# Second dielectric virial coefficient: solution key

**Conventions.** Fields are static and in SI units. A polarisability $\alpha$ is quoted as the volume $\alpha'=\alpha/(4\pi\varepsilon_0)$. The relative permittivity is $\varepsilon_r$, the amount density is $\rho$ (moles per volume), and the number density is $n=N_A\rho$. The coefficients $A$ and $B$ are defined by

$$\frac{\varepsilon_r-1}{\varepsilon_r+2}=A\rho+B\rho^2+\dots$$

**Model.** The molecules are classical, carry no permanent moments, and respond as isotropic point polarisabilities. Their pair energy $u(r)$ depends on the separation $r$ alone.

## Problem 1. From the permittivity to a total polarisability (4 marks)

A homogeneous gas fills a sphere of volume $V$ in vacuum. A uniform field $E_0$ is applied. Express $(\varepsilon_r-1)/(\varepsilon_r+2)$ through the total polarisability volume $a'$ of the sphere, defined by its mean moment $M=4\pi\varepsilon_0a'E_0$.

**Solution.** A uniformly polarised sphere has the depolarising field $-P/(3\varepsilon_0)$, so the macroscopic field inside is $E=E_0-P/(3\varepsilon_0)$. Inserting this into $P=\varepsilon_0(\varepsilon_r-1)E$ and solving for $P$ gives

$$P=3\varepsilon_0\,\frac{\varepsilon_r-1}{\varepsilon_r+2}\,E_0 .$$

With $M=PV$ it follows that

$$\boxed{\frac{\varepsilon_r-1}{\varepsilon_r+2}=\frac{4\pi}{3}\,\frac{a'}{V}}$$

The field $E_0$ in this relation is the applied one, so $a'$ can be built from the responses of isolated molecules and isolated pairs to $E_0$.

## Problem 2. Expansion in the density (5 marks)

Let $\alpha_{12}'(r)$ be the polarisability volume of an isolated pair, averaged over its orientations. Find $A$ and $B$. Assume that $\alpha_{12}'-2\alpha'$ falls off faster than $r^{-3}$.

**Solution.** Write $a'$ as a sum over single molecules, plus the excess of each pair, plus excesses of larger groups. The $N$ single molecules contribute $N\alpha'$. Groups of three or more first contribute to $a'/V$ at order $n^3$ and are dropped.

There are $N(N-1)/2$ pairs. To leading order in density, the probability that a given pair has its separation vector in $d^3r$ is $e^{-u/k_BT}\,d^3r/V$. Hence

$$a'=N\alpha'+\frac{N(N-1)}{2V}\int(\alpha_{12}'-2\alpha')\,e^{-u/k_BT}\,d^3r .$$

The assumed fall-off makes the integral independent of the sphere's size as $V\to\infty$. In that limit $N(N-1)/V^2\to n^2$. Problem 1 then gives

$$\boxed{A=\frac{4\pi}{3}N_A\alpha',\qquad B=\frac{2\pi N_A^2}{3}\int(\alpha_{12}'-2\alpha')\,e^{-u/k_BT}\,d^3r}$$

The factor $1/2$ that counts each pair once turns $4\pi/3$ into $2\pi/3$.

## Problem 3. Two dipoles that polarise each other (6 marks)

Find $\alpha_{12}'-2\alpha'$ for two identical point polarisabilities a distance $r$ apart. Use $q=\alpha'/r^3$ with $q<1/2$, and give the leading term for small $q$.

**Solution.** By symmetry both molecules carry the same moment $p$ when the field lies along the pair axis or perpendicular to it.

*Field along the axis.* Each dipole produces the field $+2p/(4\pi\varepsilon_0r^3)$ at the other. From $p=\alpha E_0+2qp$,

$$\alpha_\parallel'=\frac{2\alpha'}{1-2q}.$$

*Field perpendicular to the axis.* Each dipole produces the field $-p/(4\pi\varepsilon_0r^3)$ at the other. From $p=\alpha E_0-qp$,

$$\alpha_\perp'=\frac{2\alpha'}{1+q}.$$

The orientational average is one third of the trace, $\alpha_{12}'=(\alpha_\parallel'+2\alpha_\perp')/3$. Subtracting $2\alpha'$ and using a common denominator,

$$\alpha_{12}'-2\alpha'=\frac{4\alpha'q^2}{(1-2q)(1+q)} .$$

The terms linear in $q$ have cancelled, because the gain along one axis equals the loss along the two others. For small $q$,

$$\boxed{\alpha_{12}'-2\alpha'\simeq\frac{4\alpha'^3}{r^6}}$$

This falls off faster than $r^{-3}$, as Problem 2 requires. Since $(1-2q)(1+q)=1-q-2q^2$, the leading term falls short of the full increment by the fraction $q+2q^2$ of the latter. The leading term is used from here on.

## Problem 4. Hard spheres (3 marks)

Evaluate $B$ for hard spheres of diameter $\sigma$.

**Solution.** The Boltzmann factor is 0 for $r<\sigma$ and 1 for $r>\sigma$. Therefore

$$\int_\sigma^\infty\frac{4\alpha'^3}{r^6}\,4\pi r^2\,dr=\frac{16\pi\alpha'^3}{3\sigma^3},$$

and multiplication by $2\pi N_A^2/3$ gives

$$\boxed{B_{\rm hs}=\frac{32\pi^2N_A^2\alpha'^3}{9\sigma^3}}$$

This value does not depend on temperature.

## Problem 5. Lennard-Jones molecules (8 marks)

Let $u(r)=4w\left[(\sigma/r)^{12}-(\sigma/r)^6\right]$ with well depth $w$, and put $T^*=k_BT/w$ and $a=4/T^*$.

(a) Write $B=B_{\rm hs}H$ and find $H$ as an integral.
(b) Show that $H>1$ at every temperature.
(c) Find a series for $H$.
(d) Show that $H$ has one minimum as a function of temperature.

**Solution.**

**(a)** With $v=\sigma/r$, the radial integral is

$$\int_0^\infty\frac{4\alpha'^3}{r^6}e^{-u/k_BT}\,4\pi r^2\,dr=\frac{16\pi\alpha'^3}{\sigma^3}\int_0^\infty v^2e^{-a(v^{12}-v^6)}\,dv .$$

Division by the hard-sphere integral of Problem 4 gives

$$H=3\int_0^\infty v^2e^{-a(v^{12}-v^6)}\,dv .$$

**(b)** For $0<v<1$ the pair energy is negative and the exponential exceeds 1. This range alone contributes more than $3\int_0^1v^2\,dv=1$. The range $v>1$ adds a positive amount, so $H>1$.

**(c)** Substitute $t=v^6$, for which $v^2\,dv=\tfrac16t^{-1/2}\,dt$, and expand $e^{at}$ in powers of $t$. All terms are positive, so sum and integral may be interchanged. Each term is a gamma function:

$$\int_0^\infty t^{j-1/2}e^{-at^2}\,dt=\tfrac12\,a^{-(j/2+1/4)}\,\Gamma\!\left(\tfrac j2+\tfrac14\right).$$

Collecting the powers of $a$,

$$\boxed{H=\frac14\sum_{j=0}^{\infty}\frac{\Gamma\!\left(\frac j2+\frac14\right)}{j!}\,a^{\,j/2-1/4},\qquad a=\frac{4w}{k_BT}}$$

**(d)** As a function of $\ln a$, the series is a sum of exponentials with positive coefficients, and is therefore strictly convex. The term $j=0$ diverges as $a\to0$, and the terms with $j\ge1$ diverge as $a\to\infty$. So $H$ has exactly one minimum. Setting the derivative to zero locates it:

$$\sum_{j=0}^\infty\left(\frac j2-\frac14\right)\frac{\Gamma\!\left(\frac j2+\frac14\right)}{j!}\,a^{j/2}=0 .$$

With terms up to $j=40$, the root is $a=$ 0.945, or $T^*=$ 4.23. Below this reduced temperature, heating lowers $B$. Above it, heating raises $B$.

How does the pair coefficient of Lennard-Jones molecules compare with the hard-sphere value as the temperature changes? The plot shows $H=B/B_{\rm hs}$ from the series through $j=40$ against $T^*$, the only parameter on which it depends. The curve falls to a minimum of $H=$ 1.38 and then rises again, staying above the hard-sphere line throughout.

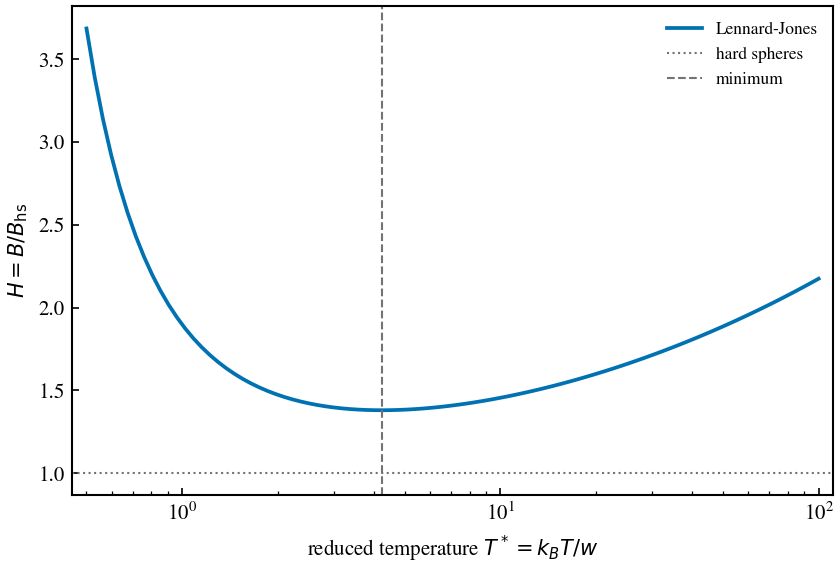

## Problem 6. Methane in a feed line (9 marks)

The feed line of a carbon-film deposition chamber holds CH₄ at 300 K and 1000 mol/m³. Represent the gas by a Lennard-Jones model with the assumed parameters $\alpha'=$ 2.5 Å³, $\sigma=$ 4 Å and $w/k_B=$ 150 K.

(a) Find $A$ and $B$.
(b) Find $\varepsilon_r$ and the part of it due to the pair term.
(c) Find $B$ at 600 K and the temperature at which $B$ is smallest.
(d) By what fraction does the leading term of Problem 3 fall short at $r=\sigma$?

**Solution.** The tetrahedral symmetry of CH₄ forbids a permanent dipole and makes the polarisability tensor isotropic. The model also omits the higher permanent moments. All results below belong to the model with its assumed parameters.

**(a)** Problem 2 gives $A=$ 6.31 cm³/mol. The hard-sphere formula gives $B_{\rm hs}=$ 3.11 cm⁶/mol². The reduced temperature is $T^*=$ 2.00, so $a=$ 2.00, and the series through $j=40$ gives $H=$ 1.473. Therefore

$B=B_{\rm hs}H=$ **4.58 cm⁶/mol²**.

**(b)** Let $y=A\rho+B\rho^2$. Solving $(\varepsilon_r-1)/(\varepsilon_r+2)=y$ for the permittivity gives

$$\varepsilon_r=\frac{1+2y}{1-y}.$$

The two contributions to $y$ are:

| Term | Value |
|---|---|
| $A\rho$ | 0.00631 |
| $B\rho^2$ | 4.58 × 10⁻⁶ |

The result is $\varepsilon_r=$ **1.019053**. Without the pair term the same formula gives 1.019039, so mutual polarisation of pairs raises $\varepsilon_r$ by 1.39 × 10⁻⁵. The ratio $B\rho/A$ is 7.26 × 10⁻⁴.

**(c)** At 600 K the parameter is $a=$ 1.00, which gives $H=$ 1.381 and $B=$ 4.29 cm⁶/mol². This is lower than at 300 K. The minimum found in Problem 5 lies at $T=T^*w/k_B=$ 635 K, above both temperatures, so $B$ falls throughout the interval between them.

**(d)** At $r=\sigma$ the coupling parameter is $q=\alpha'/\sigma^3=$ 0.0391. The leading term falls short of the full point-dipole increment by $q+2q^2$, which is 4.21 percent of the full increment.